\section*{Diffusion tensor from the jump vectors of a crystal}

\textbf{Student:} I have a list of the jumps a vacancy can make, with their rates. What must I assume to turn that list into a diffusion tensor?

\textbf{Lecturer:} Put one walker on an infinite Bravais lattice and take three premises.
\begin{enumerate}
\item From every site $\mathbf R$ the walker jumps to $\mathbf R+\mathbf r$ at the rate $w_{\mathbf r}$. The vectors $\mathbf r$ form a finite set of nonzero lattice vectors, and the rates are the same at every site.
\item The rates depend neither on time nor on earlier jumps.
\item No driving field acts, all sites have the same free energy, and the jumps obey detailed balance.
\end{enumerate}
As a convention, $w_{\mathbf r}$ belongs to one directed jump. The vectors $\mathbf r$ and $-\mathbf r$ are therefore separate entries in every sum, and the total rate of leaving a site is $\sum_{\mathbf r}w_{\mathbf r}$. Indices $i,j$ denote Cartesian components.

\textbf{Student:} Do I also have to assume that forward and backward rates agree?

\textbf{Lecturer:} That follows. Sites of equal free energy have equal equilibrium weight $p$. The return from $\mathbf R+\mathbf r$ to $\mathbf R$ has the jump vector $-\mathbf r$, so detailed balance reads $p\,w_{\mathbf r}=p\,w_{-\mathbf r}$. Hence
\begin{equation}
w_{\mathbf r}=w_{-\mathbf r},\qquad \sum_{\mathbf r}w_{\mathbf r}\,r_i=0 ,
\label{eq:balance}
\end{equation}
because the terms of $\mathbf r$ and $-\mathbf r$ cancel in the second sum.

\textbf{Student:} My walker is an oxygen vacancy. Each of its jumps moves an oxygen atom the other way. Why should it have no memory?

\textbf{Lecturer:} Take an isolated vacancy in a sublattice otherwise filled with identical oxygen atoms, and let the surroundings relax between jumps. After a jump, the arrangement is the old one shifted by $\mathbf r$. The vacancy again sees the same set of rates, so premise 2 holds.

\textbf{Student:} Does the same argument cover one marked oxygen atom?

\textbf{Lecturer:} No. Just after the marked atom has exchanged places with the vacancy, the vacancy sits on the site the atom came from. The chance of a jump back then differs from the chance of a jump onward, so premise 2 fails for the atom. The tensor we derive belongs to the vacancy.

\subsection*{Growth of the second moments}

\textbf{Student:} Then start from the probabilities.

\textbf{Lecturer:} Let $P(\mathbf R,t)$ be the probability of finding the walker at $\mathbf R$, with the start at the origin. Arrivals minus departures give
\begin{equation}
\frac{dP(\mathbf R,t)}{dt}=\sum_{\mathbf r}w_{\mathbf r}\left[P(\mathbf R-\mathbf r,t)-P(\mathbf R,t)\right].
\label{eq:master}
\end{equation}
Multiply by a polynomial $f(\mathbf R)$ and sum over $\mathbf R$. In the arrival term, rename $\mathbf R-\mathbf r$ as $\mathbf R$. With $\langle f\rangle=\sum_{\mathbf R}f(\mathbf R)P(\mathbf R,t)$ this becomes
\begin{equation}
\frac{d\langle f\rangle}{dt}=\sum_{\mathbf r}w_{\mathbf r}\,\langle f(\mathbf R+\mathbf r)-f(\mathbf R)\rangle .
\label{eq:moment}
\end{equation}

\textbf{Student:} You rearranged infinite sums. What permits that?

\textbf{Lecturer:} The number of jumps up to time $t$ has a Poisson distribution with mean $t\sum_{\mathbf r}w_{\mathbf r}$, and the jump lengths are bounded. All moments of $\mathbf R$ are therefore finite, and the sums converge absolutely.

Now choose $f=R_i$. Equation (\ref{eq:moment}) gives $d\langle R_i\rangle/dt=\sum_{\mathbf r}w_{\mathbf r}r_i=0$ by (\ref{eq:balance}), so $\langle R_i\rangle=0$ at all times. Next choose $f=R_iR_j$. The difference in (\ref{eq:moment}) is
\begin{equation}
(R_i+r_i)(R_j+r_j)-R_iR_j=R_i r_j+r_iR_j+r_ir_j .
\end{equation}
The first two terms average to zero. The last one does not depend on $\mathbf R$, and integration from $t=0$ gives
\begin{equation}
\langle R_iR_j\rangle=t\sum_{\mathbf r}w_{\mathbf r}\,r_ir_j .
\label{eq:second}
\end{equation}

\subsection*{Where the factor one half comes from}

\textbf{Student:} That is a spread growing linearly in time. I asked for the coefficient in Fick's law.

\textbf{Lecturer:} Then compare the two descriptions directly. For a constant tensor, Fick's law and conservation of particles give
\begin{equation}
\frac{\partial c}{\partial t}=\sum_{ij}D_{ij}\frac{\partial^2c}{\partial x_i\,\partial x_j}.
\label{eq:fick}
\end{equation}
An antisymmetric part of $D_{ij}$ would drop out of this sum, so we take $D_{ij}=D_{ji}$ by convention. A plane wave $e^{i\mathbf k\cdot\mathbf x}$ in the concentration $c$ decays at the rate $\sum_{ij}k_iD_{ij}k_j$.

For vacancies that do not interact, the mean occupation of each site obeys the linear equation (\ref{eq:master}) as well. Insert $e^{i\mathbf k\cdot\mathbf R-\Gamma t}$ there. The result is
\begin{equation}
\Gamma(\mathbf k)=\sum_{\mathbf r}w_{\mathbf r}\left(1-e^{-i\mathbf k\cdot\mathbf r}\right)
=\sum_{\mathbf r}w_{\mathbf r}\left[1-\cos(\mathbf k\cdot\mathbf r)\right],
\label{eq:gamma}
\end{equation}
where the sine terms of $\mathbf r$ and $-\mathbf r$ cancel. Since $1-\cos x=x^2/2+O(x^4)$,
\begin{equation}
\Gamma(\mathbf k)=\sum_{ij}k_ik_j\left(\frac12\sum_{\mathbf r}w_{\mathbf r}\,r_ir_j\right)+O(k^4).
\label{eq:smallk}
\end{equation}

\textbf{Student:} And the $O(k^4)$ part? It is multiplied by a time that may be long.

\textbf{Lecturer:} Let $k\to0$ with $k^2t$ held fixed. The remainder in the exponent is $t\,O(k^4)=(k^2t)\,O(k^2)$, which tends to zero. In this limit the walk and (\ref{eq:fick}) give the same decay for every direction of $\mathbf k$, and a symmetric tensor is fixed by its quadratic form. Therefore
\begin{equation}
D_{ij}=\frac12\sum_{\mathbf r}w_{\mathbf r}\,r_ir_j .
\label{eq:D}
\end{equation}
Together with (\ref{eq:second}) this means $\langle R_iR_j\rangle=2D_{ij}t$.

\subsection*{What symmetry leaves over}

\textbf{Student:} A symmetric tensor has six components. Why should a cubic crystal need one?

\textbf{Lecturer:} Let $S$ be an orthogonal matrix that maps the set of jump vectors onto itself with $w_{S\mathbf r}=w_{\mathbf r}$. Write (\ref{eq:D}) as $D=\frac12\sum_{\mathbf r}w_{\mathbf r}\,\mathbf r\mathbf r^{T}$. Then
\begin{equation}
SDS^{T}=\frac12\sum_{\mathbf r}w_{\mathbf r}\,(S\mathbf r)(S\mathbf r)^{T}
=\frac12\sum_{\mathbf r'}w_{\mathbf r'}\,\mathbf r'\mathbf r'^{T}=D ,
\label{eq:inv}
\end{equation}
because $\mathbf r'=S\mathbf r$ runs through the set once.

Every cubic point group contains twofold rotations about the cube axes and a threefold rotation about $[111]$. The twofold rotation about $z$ reverses $x$ and $y$, so (\ref{eq:inv}) gives $D_{xz}=-D_{xz}$ and $D_{yz}=-D_{yz}$. Both vanish. The twofold rotation about $x$ removes $D_{xy}$ in the same way. The threefold rotation permutes $x\to y\to z\to x$ and gives $D_{xx}=D_{yy}=D_{zz}$. Taking the trace of (\ref{eq:D}) then yields
\begin{equation}
D_{ij}=D\,\delta_{ij},\qquad D=\frac16\sum_{\mathbf r}w_{\mathbf r}\,|\mathbf r|^2 .
\label{eq:cubic}
\end{equation}

\textbf{Student:} Is it enough that the sites form a cubic lattice?

\textbf{Lecturer:} No, the rates must share the symmetry. On a simple cubic lattice of spacing $s$, let jumps along $\pm x$ have rate $w_x$ and jumps along $\pm z$ have rate $w_z$. Then (\ref{eq:D}) gives $D_{xx}=s^2w_x$ and $D_{zz}=s^2w_z$, which differ whenever the rates do.

\textbf{Student:} Now the uniaxial crystal. Why can't the two directions in the plane differ?

\textbf{Lecturer:} Let the rates be invariant under a rotation about $z$ by $\theta=2\pi/n$ with $n=3$, 4 or 6. Denote by $Q$ the two-by-two rotation matrix in the plane. The pair $u=(D_{xz},D_{yz})^{T}$ must satisfy $Qu=u$. A plane rotation by such an angle leaves no vector but zero unchanged, so $u=0$.

The in-plane block $M$ must satisfy $QMQ^{T}=M$, that is, $QM=MQ$. Write $Q=\cos\theta\,E+\sin\theta\,J$, where $E$ is the unit matrix and $J$ the rotation by a quarter turn. Since $\sin\theta\neq0$, $M$ commutes with $J$:
\begin{equation}
MJ-JM=\left(\begin{array}{cc}2M_{xy}&M_{yy}-M_{xx}\\ M_{yy}-M_{xx}&-2M_{xy}\end{array}\right)=0 .
\label{eq:comm}
\end{equation}
Thus $M_{xy}=0$ and $M_{xx}=M_{yy}$, which leaves
\begin{equation}
D=\left(\begin{array}{ccc}D_\perp&0&0\\0&D_\perp&0\\0&0&D_\parallel\end{array}\right).
\label{eq:uni}
\end{equation}

\textbf{Student:} Are the two values really independent, or does some hidden relation tie them together?

\textbf{Lecturer:} Test it on a simple hexagonal lattice. Let the six in-plane jumps of length $a$ have rate $w_a$, and the two axial jumps of length $h$ have rate $w_h$. The in-plane vectors point at angles $m\pi/3$ with $m=0,\dots,5$, and $\sum_m\cos^2(m\pi/3)=3$. Hence
\begin{equation}
D_\perp=\frac32\,a^2w_a,\qquad D_\parallel=h^2w_h .
\label{eq:hex}
\end{equation}
The rates $w_a$ and $w_h$ can be chosen separately, so the two values are independent. They may coincide for a particular choice of rates, but uniaxial symmetry does not require it.

\subsection*{Oxygen vacancies on a simple cubic model sublattice}

\textbf{Student:} Give me numbers, and include a second kind of jump. I'd like to know whether I may drop the slower one.

\textbf{Lecturer:} Consider a model oxide whose oxygen sites form a simple cubic lattice with an assumed spacing $s$ of 0.26 nm. The vacancy has six jumps along the cube edges, with $|\mathbf r|^2=s^2$ and rate $w_1$. It also has twelve jumps along the face diagonals, with $|\mathbf r|^2=2s^2$ and rate $w_2$. Equation (\ref{eq:cubic}) gives
\begin{equation}
D=\frac16\left(6s^2w_1+12\cdot2s^2w_2\right)=s^2\,(w_1+4w_2).
\label{eq:model}
\end{equation}
For the rates, the model assumes $w_n=\nu\exp(-E_n/k_BT)$ with $n=1,2$. The assumed prefactor $\nu$ is 10¹³ s$^{-1}$ for both kinds, and the assumed barriers are 1.0 eV for $E_1$ and 1.1 eV for $E_2$. At a temperature of 600 K the rates per directed jump are

\begin{center}
\begin{tabular}{lll}
Jump & Number of vectors & Rate in s$^{-1}$\\
\hline
cube edge & 6 & 3.98 × 10⁴\\
face diagonal & 12 & 5760
\end{tabular}
\end{center}

Equation (\ref{eq:model}) then gives $D$ = 4.25 × 10⁻¹¹ cm$^2$/s, the same in every direction.

How short may the wavelength of a concentration wave become before this single constant $D$ no longer describes its decay? The plot compares $\Gamma(\mathbf k)$ from (\ref{eq:gamma}) with $Dk^2$ for waves along $[100]$ and $[111]$, with the rates of the table at 600 K and the spacing $s$ held fixed. For small $ks$ the three curves merge; towards shorter wavelengths both jump results fall below Fick's law, and the decay comes to depend on direction although $D$ does not.

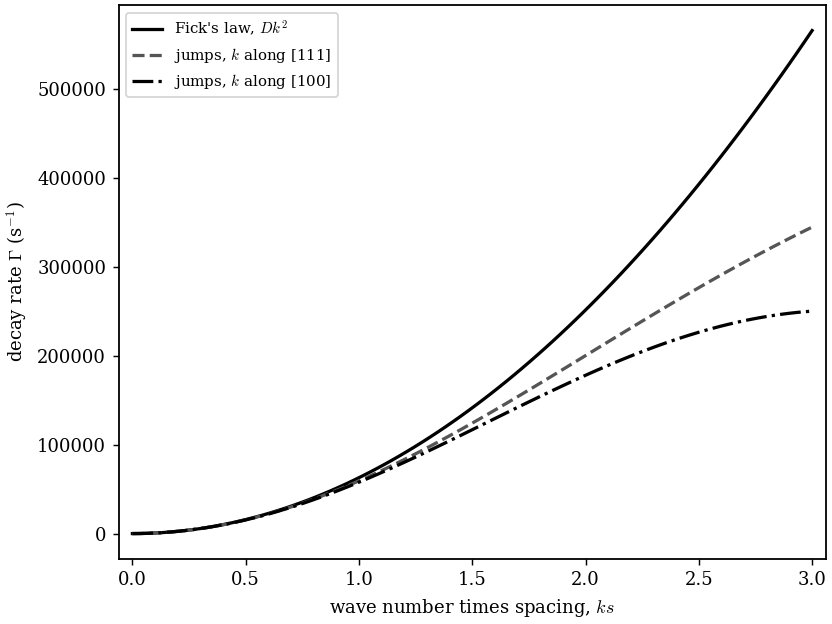

\textbf{Student:} And the diagonal jumps?

\textbf{Lecturer:} Their share of all jumps is $12w_2/(6w_1+12w_2)$, or 22.4 percent. Their share of $D$ is $4w_2/(w_1+4w_2)$, or 36.6 percent. The second share is larger because each diagonal jump counts with twice the squared length. Dropping these jumps would lower $D$ by that second percentage.

Finally, the trace of $\langle R_iR_j\rangle=2D_{ij}t$ is $\langle R^2\rangle=6Dt$. After 1 s at this temperature, the root-mean-square displacement of a vacancy in the unbounded model crystal is 160 nm.